\section*{Square-root growth of the mid-wafer gold concentration under kick-out}

Gold enters silicon as a fast interstitial and comes to rest on lattice sites. In the kick-out reaction each gold atom that takes a site releases a silicon self-interstitial. If the wafer has no internal sinks, the self-interstitials must travel to the surfaces, and their escape sets the rate at which substitutional gold builds up. This tutorial derives the concentration $C_m$ of substitutional gold at the mid-plane,
\[
\frac{C_m}{C_s^{\mathrm{eq}}}=\frac{2}{d}\sqrt{\frac{\pi D_I C_I^{\mathrm{eq}}\,t}{C_s^{\mathrm{eq}}}},
\qquad
\sqrt{C_I^{\mathrm{eq}}C_s^{\mathrm{eq}}}\ll C_m\ll C_s^{\mathrm{eq}},
\]
and then encloses the mid-plane value between two bounds that show where the concentration window comes from.

\section*{1. Premises and notation}

The wafer is a slab of thickness $d$ with surfaces at $x=\pm h$, where $h=d/2$. Concentrations depend on depth $x$ and time $t$. They are $C_i$ for interstitial gold, $C_s$ for substitutional gold and $C_I$ for silicon self-interstitials. The superscript eq marks the equilibrium value at the anneal temperature in the presence of the gold source. The premises are:

\begin{enumerate}
\item The temperature is constant, and so are the self-interstitial diffusivity $D_I$ and all equilibrium concentrations.
\item Gold changes place through $\mathrm{Au}_i\rightleftharpoons\mathrm{Au}_s+I$ alone. Substitutional gold is immobile.
\item The reaction is in local equilibrium and obeys the law of mass action for dilute species.
\item Interstitial gold spreads so fast that $C_i=C_i^{\mathrm{eq}}$ throughout the slab from $t=0$ on. The source replaces what the reaction consumes.
\item The slab contains no dislocations or other internal sources and sinks of self-interstitials, and vacancies take no part.
\item The surfaces are ideal sinks, so $C_I=C_I^{\mathrm{eq}}$ at $x=\pm h$.
\item Before gold enters, $C_s=0$ and $C_I=C_I^{\mathrm{eq}}$. The initial filling with interstitial gold and the first local reaction are so quick that self-interstitials do not move meanwhile.
\end{enumerate}

Two ratios shorten the algebra:
\begin{equation}
\varepsilon=\frac{C_I^{\mathrm{eq}}}{C_s^{\mathrm{eq}}},\qquad
D^*=\varepsilon D_I=\frac{D_I C_I^{\mathrm{eq}}}{C_s^{\mathrm{eq}}}.
\end{equation}

\section*{2. One equation for the whole process}

Mass action gives $C_sC_I/C_i=C_s^{\mathrm{eq}}C_I^{\mathrm{eq}}/C_i^{\mathrm{eq}}$. With $C_i=C_i^{\mathrm{eq}}$ this becomes
\begin{equation}
C_sC_I=C_s^{\mathrm{eq}}C_I^{\mathrm{eq}}.
\label{eq:mass}
\end{equation}
A low concentration of substitutional gold therefore goes with a high supersaturation of self-interstitials. Define
\begin{equation}
u=\frac{C_s}{C_s^{\mathrm{eq}}},\qquad s=\frac{C_I}{C_I^{\mathrm{eq}}}=\frac1u .
\end{equation}

Let $G$ be the net rate of the forward reaction per volume. Each event makes one substitutional gold atom and one self-interstitial, so
\begin{equation}
\frac{\partial C_s}{\partial t}=G,\qquad
\frac{\partial C_I}{\partial t}=D_I\frac{\partial^2C_I}{\partial x^2}+G .
\end{equation}
Subtracting the first from the second removes the unknown $G$:
\begin{equation}
\frac{\partial}{\partial t}\left(C_I-C_s\right)=D_I\frac{\partial^2C_I}{\partial x^2}.
\label{eq:balance}
\end{equation}
Insert $C_I=\varepsilon C_s^{\mathrm{eq}}s$ and $C_s=C_s^{\mathrm{eq}}/s$, and divide by $C_s^{\mathrm{eq}}$. The time derivative of $\varepsilon s-1/s$ is $(\varepsilon+1/s^2)\,\partial s/\partial t$, hence
\begin{equation}
\left(\varepsilon+\frac1{s^2}\right)\frac{\partial s}{\partial t}
=D^*\frac{\partial^2s}{\partial x^2},\qquad s(\pm h,t)=1 .
\label{eq:full}
\end{equation}

The initial value follows from premise 7. The first local reaction leaves $C_I-C_s$ unchanged at $C_I^{\mathrm{eq}}$. With $u_0$ the value of $u$ just after this reaction, $\varepsilon/u_0-u_0=\varepsilon$. The positive root is
\begin{equation}
u_0=\frac{\sqrt{\varepsilon^2+4\varepsilon}-\varepsilon}{2},
\qquad u_0^2=\varepsilon(1-u_0)<\varepsilon .
\label{eq:start}
\end{equation}
Gold thus starts at a uniform level below $\sqrt{\varepsilon}\,C_s^{\mathrm{eq}}=\sqrt{C_I^{\mathrm{eq}}C_s^{\mathrm{eq}}}$.

\section*{3. The limiting problem}

Two simplifications turn equation \eqref{eq:full} into a problem with a closed solution.

First, in the bracket $\varepsilon+1/s^2=\varepsilon+u^2$ the term $\varepsilon$ represents self-interstitials stored in the slab. It can be dropped when $u^2\gg\varepsilon$, which means
\begin{equation}
C_s\gg\sqrt{C_I^{\mathrm{eq}}C_s^{\mathrm{eq}}} .
\end{equation}
Since $1/s=u$, what remains is
\begin{equation}
\frac{\partial u}{\partial t}=-D^*\frac{\partial^2}{\partial x^2}\left(\frac1u\right)
=\frac{\partial}{\partial x}\left(\frac{D^*}{u^2}\frac{\partial u}{\partial x}\right).
\label{eq:reduced}
\end{equation}
Substitutional gold behaves as if it diffused with the effective diffusivity $D^*(C_s^{\mathrm{eq}}/C_s)^2$, although it is immobile and this diffusivity reflects the transport of self-interstitials.

Second, when $C_m\ll C_s^{\mathrm{eq}}$, the self-interstitial concentration at the surface is small compared with that at the mid-plane. The limiting problem replaces the surface value $s=1$ by $s=0$. Section 6 proves bounds that control both simplifications.

\section*{4. The depth profile}

Seek a solution in which the profile keeps its shape while its height changes:
\begin{equation}
s(x,t)=\frac{w(x)}{T(t)},\qquad u(x,t)=\frac{T(t)}{w(x)},\qquad w(0)=1 .
\label{eq:separate}
\end{equation}
With this normalisation $T$ is the mid-plane value of $u$. Equation \eqref{eq:reduced} gives $T'/w=-D^*w''/T$, or
\begin{equation}
\frac{T\,T'}{D^*}=-w\,w''=\lambda .
\end{equation}
The left side depends on time and the middle expression on depth, so both equal a constant $\lambda$. It is positive because $T$ grows.

The depth equation is $w''=-\lambda/w$. The two surfaces are alike, so $w'(0)=0$. Multiply by $w'$ and integrate from the mid-plane:
\begin{equation}
\frac12(w')^2=-\lambda\ln w=\lambda\ln\frac1w .
\end{equation}
For $x>0$ the function $w$ falls, so the negative root applies:
\begin{equation}
\frac{dw}{dx}=-\sqrt{2\lambda\ln(1/w)} .
\end{equation}
Separate the variables and integrate from the mid-plane to depth $x$:
\begin{equation}
x=\frac1{\sqrt{2\lambda}}\int_w^1\frac{dv}{\sqrt{\ln(1/v)}} .
\end{equation}
The substitution $v=e^{-q^2}$ has $dv=-2q\,e^{-q^2}dq$ and $\sqrt{\ln(1/v)}=q$. The factor $q$ cancels, and
\begin{equation}
x=\frac{1}{\sqrt{2\lambda}}\int_0^{\sqrt{\ln(1/w)}}2e^{-q^2}dq
=\sqrt{\frac{\pi}{2\lambda}}\;\mathrm{erf}\sqrt{\ln\frac1w}.
\label{eq:profile}
\end{equation}

At the surface $w\to0$, and the error function tends to 1. The condition $x=h$ there fixes the constant:
\begin{equation}
h=\sqrt{\frac{\pi}{2\lambda}},\qquad
\lambda=\frac{\pi}{2h^2}=\frac{2\pi}{d^2}.
\label{eq:lambda}
\end{equation}
Since $1/w=C_s/C_m$, the profile of the limiting problem satisfies
\begin{equation}
\frac{2|x|}{d}=\mathrm{erf}\sqrt{\ln\frac{C_s(x,t)}{C_m(t)}} .
\end{equation}
It is U-shaped, with its minimum at the mid-plane.

\section*{5. The growth law}

The time equation is $TT'=\lambda D^*$. In the limiting problem the small starting level is set to zero, so integration gives $T^2=2\lambda D^*t$. With $\lambda=2\pi/d^2$,
\begin{equation}
T=S(t),\qquad S(t)=\frac2d\sqrt{\pi D^*t}.
\end{equation}
Inserting $D^*$ yields the result:
\begin{equation}
\boxed{\;\frac{C_m}{C_s^{\mathrm{eq}}}
=\frac2d\sqrt{\frac{\pi D_IC_I^{\mathrm{eq}}\,t}{C_s^{\mathrm{eq}}}}\;}
\label{eq:result}
\end{equation}

Multiplying by $C_s^{\mathrm{eq}}$ gives the concentration itself, and solving for $t$ gives the time to reach a chosen level:
\begin{equation}
C_m=\frac2d\sqrt{\pi D_IC_I^{\mathrm{eq}}C_s^{\mathrm{eq}}\,t},
\qquad
t=\frac{d^2C_m^2}{4\pi D_IC_I^{\mathrm{eq}}C_s^{\mathrm{eq}}} .
\end{equation}
Within the stated window, a fourfold anneal time doubles the mid-plane concentration, and a doubled thickness halves it. Self-interstitial data enter through the product $D_IC_I^{\mathrm{eq}}$. A separate value of $C_I^{\mathrm{eq}}$ is needed to locate the lower end of the window.

\section*{6. Bounds from the full equation}

The full problem starts at $u_0$, stores self-interstitials and has $s=1$ at its surfaces. Its mid-plane value can be enclosed by comparing $s$ with trial functions.

\subsection*{The comparison principle}

Write equation \eqref{eq:full} as $s_t=a(s)s_{xx}$ with $a(s)=D^*/(\varepsilon+1/s^2)$, where subscripts denote derivatives. The maximum principle confines its solution to $1\le s\le1/u_0$, so $a(s)$ stays positive and bounded. Let $\tilde s$ be a positive, smooth trial function with bounded $\tilde s_{xx}$ that satisfies $\tilde s_t\ge a(\tilde s)\tilde s_{xx}$. The difference $z=\tilde s-s$ then obeys
\begin{equation}
z_t-a(s)z_{xx}-c\,z\ge0,\qquad
c\,z=\left[a(\tilde s)-a(s)\right]\tilde s_{xx},
\end{equation}
with bounded $c$. By the maximum principle for linear parabolic inequalities, $z\ge0$ at all later times if $z\ge0$ initially and at both surfaces. The principle holds for bounded functions with isolated jumps in the data, such as those at $x=\pm h$, $t=0$. With all inequality signs reversed it gives $z\le0$.

Take $\tilde s=w(x)/T(t)$ with $w''=-\lambda/w$, $w(0)=1$ and $w'(0)=0$. Direct differentiation gives
\begin{equation}
\left(\varepsilon+\frac1{\tilde s^2}\right)\tilde s_t-D^*\tilde s_{xx}
=\frac1w\left[\frac{\lambda D^*}{T}-T'\left(1+\frac{\varepsilon w^2}{T^2}\right)\right].
\label{eq:residual}
\end{equation}
The sign of the square bracket decides which bound results.

\subsection*{Upper bound on gold}

Choose $TT'=\lambda D^*$ with $T(0)=u_0$. The bracket is then negative, and $\tilde s$ can serve as a lower bound on $s$. Let $w$ vanish at a half-width $h'$ slightly larger than $h$, so that $\lambda=\pi/(2h'^2)$ and $w$ is smooth and positive in the slab. Initially $\tilde s=w/u_0\le1/u_0$. At the surfaces $\tilde s\le w(h)/u_0$, which is below 1 when $h'$ is close enough to $h$. Hence $\tilde s\le s$. Evaluating at the mid-plane and letting $h'\to h$ gives
\begin{equation}
\frac{C_m}{C_s^{\mathrm{eq}}}\le\sqrt{S^2+u_0^2}.
\label{eq:upper}
\end{equation}

\subsection*{Lower bound on gold}

Now let $w$ have a surface value $b$ with $0<b<1$. Equation \eqref{eq:profile} at $x=h$ gives
\begin{equation}
2\lambda h^2=\pi E_b^2,\qquad E_b=\mathrm{erf}\sqrt{\ln(1/b)} .
\end{equation}
Choose $T'(T+\varepsilon/T)=\lambda D^*$ with $T(0)=bu_0$. Because $w\le1$, the bracket in equation \eqref{eq:residual} is nonnegative. Initially $\tilde s\ge b/(bu_0)=1/u_0$. At the surfaces $\tilde s=b/T\ge1$ as long as $T\le b$. The trial function is therefore an upper bound on $s$ until $T$ reaches $b$, and at that moment $C_m/C_s^{\mathrm{eq}}\ge b$.

Integrating the equation for $T$ from $bu_0$ to $b$, multiplying by 2 and using $2\lambda D^*t=S^2E_b^2$ gives
\begin{equation}
b^2(1-u_0^2)+2\varepsilon\ln\frac1{u_0}=S^2E_b^2 .
\label{eq:lower}
\end{equation}
The left side rises with $b$ and the right side falls. A single root exists if $S^2>2\varepsilon\ln(1/u_0)$, and this root is the lower bound at time $t$.

\subsection*{The window of validity}

Let $S\to0$ and $2\varepsilon\ln(1/u_0)/S^2\to0$ together. Then $u_0^2/S^2<\varepsilon/S^2\to0$, and the upper bound divided by $S$ tends to 1. Equation \eqref{eq:lower} forces $b\to0$, so $E_b\to1$ and $b/S\to1$ as well. The mid-plane value is squeezed onto equation \eqref{eq:result}. Thus the bounds guarantee the square-root law when $C_m$ lies well below $C_s^{\mathrm{eq}}$ and well above $\sqrt{C_I^{\mathrm{eq}}C_s^{\mathrm{eq}}}$, with the logarithm included in the margin at the lower end.

\section*{7. Numerical illustration: gold in a silicon wafer}

Consider a dislocation-free wafer of thickness 500 µm, held at 900 °C for 14400 s with a gold source that meets the premises. The model uses three assumed parameters for this temperature: $C_s^{\mathrm{eq}}$ = 5 × 10¹⁵ cm$^{-3}$, $C_I^{\mathrm{eq}}$ = 1 × 10¹⁰ cm$^{-3}$ and $D_I$ = 1 × 10⁻⁵ cm$^2$/s. The numbers below are results of this model.

The ratio of equilibrium concentrations is $\varepsilon$ = 2.00 × 10⁻⁶, and $D^*$ = 2.00 × 10⁻¹¹ cm$^2$/s. Equation \eqref{eq:result} gives
\[
\frac{C_m}{C_s^{\mathrm{eq}}}=S=\frac2d\sqrt{\pi D^*t},
\]
with the value 0.0380. The mid-plane concentration is therefore $C_m$ = 1.90 × 10¹⁴ cm$^{-3}$.

This lies between the two ends of the window, $\sqrt{C_I^{\mathrm{eq}}C_s^{\mathrm{eq}}}$ = 7.07 × 10¹² cm$^{-3}$ and $C_s^{\mathrm{eq}}$. For the margin at the lower end, $2\varepsilon\ln(1/u_0)$ divided by $S^2$ is 0.0181.

The bounds from equations \eqref{eq:lower} and \eqref{eq:upper} place the full model's $C_m/C_s^{\mathrm{eq}}$ between 0.03730 and 0.03807. The square-root law gives 0.03805, which lies inside this interval. The lower bound is 2.0 \% below the square-root value, and the upper bound is 0.069 \% above it.

The lower bound comes closest to the square-root law at intermediate anneal times and falls away from it towards both ends of the window. Both bounds are plotted here as fractions of $S$ against the anneal time, with the thickness of 500 µm and the assumed $C_s^{\mathrm{eq}}$, $C_I^{\mathrm{eq}}$ and $D_I$ held fixed. The upper bound stays close to the law throughout, and the anneal time of the example lies near the maximum of the lower bound.

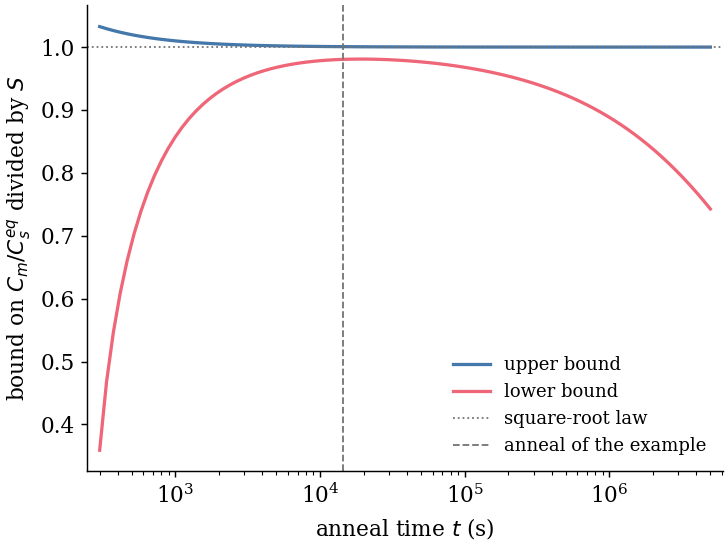

